COMPOSITION NOISE FROM FINITE PSEUDO-PROJECTILE WEIGHT

A trajectory calculation of gallium milling replaces the real ions by a smaller number of pseudo-projectiles. Each one can change the surface composition by a finite step, so the computed gallium fraction fluctuates even after its mean has settled. This guide derives the size of that fluctuation. At each stop marked PREDICT, write down an answer before reading on.

The result to be reached is this. Let w be the areal density carried by one pseudo-atom, A the fixed areal density of the layer, s the probability that a projectile is retained, and Y the number of target atoms removed per projectile. For small s,

   mean fraction c₀ = s/Y,   variance of the fraction = c₀ w/A.

1. WHAT IS COUNTED

One pseudo-projectile stands for an areal density w of ions, so M of them deliver the fluence Φ = M w. Fluence is counted per unit area of the surface. Target atoms are grouped into pseudo-atoms of the same weight w.

The layer reaches from the surface down through all depths at which gallium comes to rest. It holds

   N = A/w

pseudo-atoms. If n of them are gallium, the gallium fraction is

   c = n/N = n w/A.

The angle brackets ⟨ ⟩ denote a mean over many runs with different random numbers, and Var denotes the variance over the same runs. One step means the arrival of one pseudo-projectile with all its consequences.

2. THE PREMISES

Removal. In each step, every pseudo-atom present at the start of the step is removed with the same probability q, where 0 < q < 1, independently of the others. Gallium and silicon are thus treated alike. The mean number removed is N q. Projectiles and target atoms have equal weights, so this number is also the number of atoms removed per ion, Y. Hence

   q = Y/N = Y w/A.

Arrival. After the removal, the projectile itself joins the layer with probability s, where 0 < s ≤ 1, independently of everything else. Otherwise it leaves the solid.

Restoration. The layer is brought back to N pseudo-atoms by exchanging silicon across its lower boundary. Gallium does not cross that boundary.

Dilution. The gallium fraction is small, so s and Y are taken as independent of c. The count n is not capped at N in the algebra; section 9 bounds the probability that the cap would matter.

With n gallium pseudo-atoms present, the mean number of them removed in a step is q n = Y c. When this number is small, it is also the probability of a gallium removal to leading order: the probability of at least one removal is 1 − (1 − q)ⁿ, whose expansion starts with q n.

3. THE MEAN

PREDICT: If the layer holds n gallium pseudo-atoms now, what is the mean number after one step?

Let S be the number of gallium pseudo-atoms that survive the removal, and let B be 1 if the projectile is retained and 0 if not. The new count is

   n′ = S + B.

Each of the n atoms survives with probability 1 − q, so S has mean (1 − q)n. The mean of B is s. Therefore

   ⟨n′ given n⟩ = (1 − q)n + s.

Averaging over n as well, and writing m for the mean count,

   m′ = (1 − q)m + s.

In the steady state m′ = m, which gives q m = s and

   m = s/q = s N/Y.

Division by N gives the steady fraction

   c₀ = m/N = s/Y.

The weight w has cancelled: under these premises a coarse calculation has the same mean composition as a fine one. Dilution, c₀ ≪ 1, requires s ≪ Y.

The approach to this value follows from the same recursion. Subtracting m = (1 − q)m + s, with m now the steady value, shows that the deviation of the mean count from m is multiplied by 1 − q in each step. For a surface that starts free of gallium, the missing part of the mean after M steps is the fraction (1 − q)ᴹ of its final value. Since 0 < q < 1, this tends to zero.

4. THE NOISE ADDED IN ONE STEP

PREDICT: Two random events feed the noise, removal and arrival. In the steady state, when both are rare, which contributes more?

Start with removal. S is the sum of n independent variables, each equal to 1 with probability 1 − q and to 0 with probability q. Such a variable has variance q(1 − q), so

   Var(S given n) = n q(1 − q).

For the arrival, B² = B, so ⟨B²⟩ = s and

   Var(B) = s − s² = s(1 − s).

S and B are independent at given n, so their variances add:

   Var(n′ given n) = n q(1 − q) + s(1 − s).

Now average over the steady state, where ⟨n⟩ = s/q. The removal part becomes s(1 − q), and the arrival part stays s(1 − s). For small s and q both tend to s to leading order. The answer to the prediction is that they contribute equally.

5. THE STEADY VARIANCE

PREDICT: Noise of about 2s enters the count in every step. What stops the variance from growing without limit?

The law of total variance states that the variance of n′ is the mean of its conditional variance plus the variance of its conditional mean. It holds for any variable with finite variance. The conditional mean is (1 − q)n + s, whose variance is (1 − q)² Var(n). Removal therefore shrinks old deviations while new ones enter. That balance limits the variance.

Write V for the variance of n in the steady state. Then

   V = (1 − q)² V + s(1 − q) + s(1 − s).

Collect V on the left:

   V [1 − (1 − q)²] = s(2 − q − s).

The bracket is 1 − 1 + 2q − q² = q(2 − q). Hence

   V = (s/q) (2 − q − s)/(2 − q) = m [1 − s/(2 − q)].

The steady state is reached from any start with finite mean and variance, because a deviation of the variance is multiplied by (1 − q)² < 1 in each step, while the driving term from the mean converges.

Convert the count into a fraction. Since c = n/N, the variance is divided by N²:

   Var(c) = (m/N²) [1 − s/(2 − q)].

With m = c₀N and 1/N = w/A,

   Var(c) = (c₀ w/A) [1 − s/(2 − q)].

6. SMALL EVENT PROBABILITIES

PREDICT: Which probability must be small for the bracket to approach 1: s, q, or both?

Because 0 < q < 1, the denominator 2 − q lies between 1 and 2. The subtracted term s/(2 − q) therefore lies between s/2 and s. Small s suffices, and

   Var(c) → c₀ w/A   as s → 0 at fixed c₀ and w/A.

Small s also makes gallium removal rare, because the mean number of gallium pseudo-atoms removed per step in the steady state is q m = s. Arrival and removal become rare together.

The opposite case shows why the condition is needed. If every projectile is retained, s = 1, and the bracket becomes (1 − q)/(2 − q). For q → 0 it tends to 1/2. Arrival has then become regular and its noise s(1 − s) has vanished, which leaves the removal half of the noise. Using c₀ w/A in that case would overstate the variance by a factor of 2.

7. A SECOND ROUTE: FOLLOW EACH ARRIVAL

PREDICT: Can the same variance be found without a recursion, by asking which past projectiles are still in the layer?

Number the projectiles backwards, with j = 0 for the latest. Projectile j is in the layer now if it was retained, with probability s, and then survived j removal steps, with probability (1 − q)ʲ. Its presence has probability

   pⱼ = s(1 − q)ʲ.

Atoms present at the start of the run survive M steps with probability (1 − q)ᴹ → 0, so they drop out after a long run. The presences of different projectiles are independent by the premises. The mean count is the sum of all pⱼ, a geometric series:

   m = s/[1 − (1 − q)] = s/q.

The variance is the sum of pⱼ(1 − pⱼ), in which the squares form a second geometric series:

   V = s/q − s²/[1 − (1 − q)²] = s/q − s²/[q(2 − q)].

Taking out s/q returns V = m[1 − s/(2 − q)], in agreement with section 5.

This route also gives the shape of the distribution. For 0 ≤ z ≤ 1 define G(z) = ⟨zⁿ⟩. Independence makes G a product of factors 1 − xⱼ, with xⱼ = pⱼ(1 − z) ≤ s. For 0 ≤ x < 1 the series of the logarithm gives

   x ≤ −ln(1 − x) ≤ x + x²/[2(1 − x)].

Sum this over j for s < 1. The terms xⱼ add up to m(1 − z). The sum of xⱼ² is at most the sum of pⱼ², which is m s/(2 − q) < m s. Hence

   m(1 − z) ≤ −ln G(z) ≤ m(1 − z) + m s/[2(1 − s)].

Let s → 0 at fixed m. Then G(z) → exp[−m(1 − z)], which is the generating function of a Poisson distribution with mean m. Its variance equals its mean, so Var(c) = m/N² = c₀ w/A once more.

8. WHAT THE WEIGHT CONTROLS

PREDICT: By what factor must the number of projectiles grow, at fixed fluence, to halve the standard deviation of c?

For small s the standard deviation is

   σ = √(c₀ w/A),

and relative to the mean it is

   σ/c₀ = √[w/(c₀A)] = 1/√m.

The relative noise is set by the mean number of gallium pseudo-atoms. At fixed fluence the number of projectiles is Φ/w. Halving σ requires w/4, hence 4 times as many projectiles.

To keep σ/c₀ at or below a chosen value δ, take

   w ≤ δ² c₀ A.

This choice is safe for every s in the model, because the bracket of section 5 is less than 1 and can but lower the variance.

Choosing w for a tolerated noise δ is illustrated by the plot of σ/c₀ against w, at an assumed gallium fraction c₀ = 0.0200 and an assumed layer areal density A = 10¹⁷ cm⁻². The small-s formula meets the tolerance δ = 0.02 at w = δ² c₀ A. The full result for s = 1, with Y = 1/c₀ = 50 to keep the same c₀, lies below it throughout, so the chosen weight is safe there too.

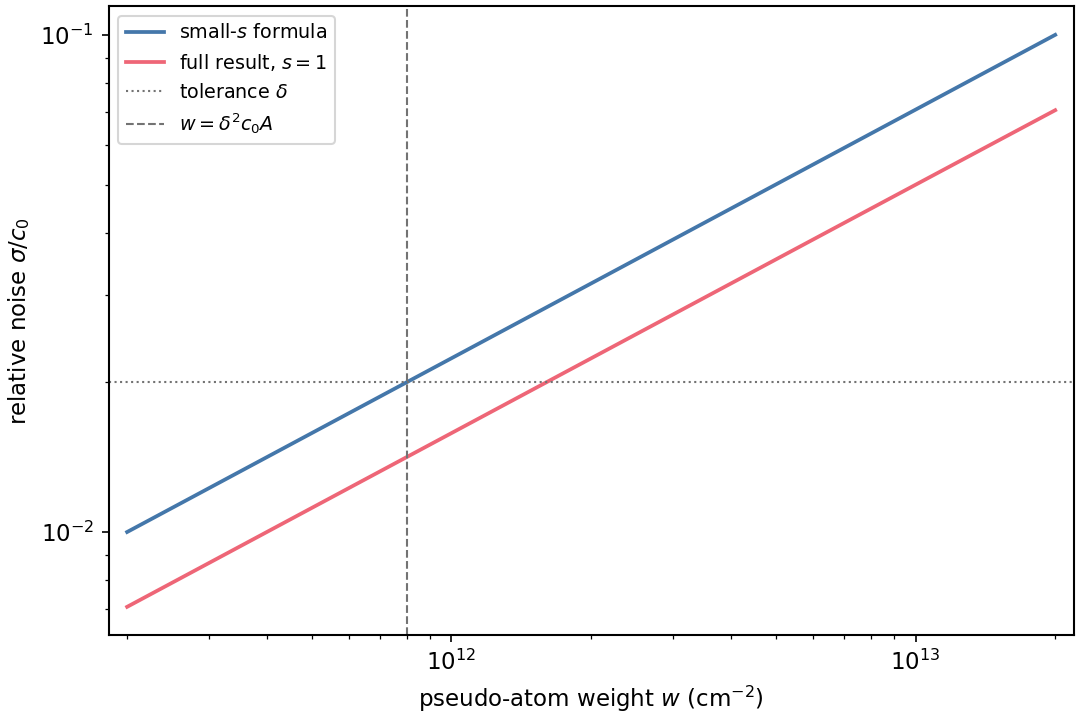

The formula also separates the noise of a real surface patch from the noise of the calculation. Suppose that single real ions and atoms on a patch of area a obey the same premises with small s. One atom on this patch has the weight 1/a, so the variance is c₀/(aA). A calculation with weight w has the variance c₀ w/A, which is larger by the factor w a when w a > 1.

PREDICT: Do readings of c after successive projectiles count as independent samples?

From section 3, a deviation n − m has the conditional mean (1 − q)ᵏ(n − m) after k further steps. Multiplying by n − m and averaging gives the covariance (1 − q)ᵏV, so the correlation coefficient is (1 − q)ᵏ. With k = Φ/w and q = Y w/A, this becomes exp(−YΦ/A) as w → 0. Successive readings are correlated, and the memory fades over the fluence A/Y. Reducing w does not shorten this fluence.

9. NUMERICAL ILLUSTRATION: GALLIUM RETAINED IN SILICON

Consider a model of milling silicon with 30 keV gallium ions. The energy and the direction of the beam enter through s, Y and A. The model uses an assumed retention probability s = 0.1, an assumed yield Y = 5 target atoms per ion, and an assumed layer areal density A = 10¹⁷ cm⁻². The chosen pseudo-atom weight is w = 10¹³ cm⁻². The numbers below belong to this model.

The layer contains N = A/w = 10000 pseudo-atoms, and each is removed with probability q = Y w/A = 5.00 × 10⁻⁴ per projectile. The steady gallium fraction is

   c₀ = s/Y = 0.0200,

which corresponds to a mean of m = 200 gallium pseudo-atoms.

PREDICT: Estimate the relative noise from m before reading the next line.

The small-s formula gives

   σ = √(c₀ w/A) = 0.00141,   σ/c₀ = 0.0707.

Including the bracket 1 − s/(2 − q) = 0.950 gives

   σ = 0.00138,   σ/c₀ = 0.0689.

The small-s formula thus overstates the variance by 5.26 percent for this retention probability.

The cap n ≤ N can now be checked. Chebyshev's inequality, which holds for any distribution with finite variance, bounds the probability of n ≥ N by V/(N − m)² = 1.98 × 10⁻⁶.

Now require a relative standard deviation of at most δ = 0.02. The rule of section 8 gives the weight

   w = δ² c₀ A = 8.00 × 10¹¹ cm⁻².

A run from clean silicon must also reach the steady state. Let the missing part of the mean be at most the fraction ε = 0.01 of its final value. Since 1 − q ≤ exp(−q), the missing fraction (1 − q)ᴹ is at most exp(−qM) = exp(−YΦ/A). The fluence

   Φ = (A/Y) ln(1/ε) = 9.21 × 10¹⁶ cm⁻²

is therefore sufficient. With the reduced weight it takes Φ/w = 1.15 × 10⁵ pseudo-projectiles, compared with 9210 at the original weight. The relative standard deviation in the steady state is then 0.0195, within the required 0.02.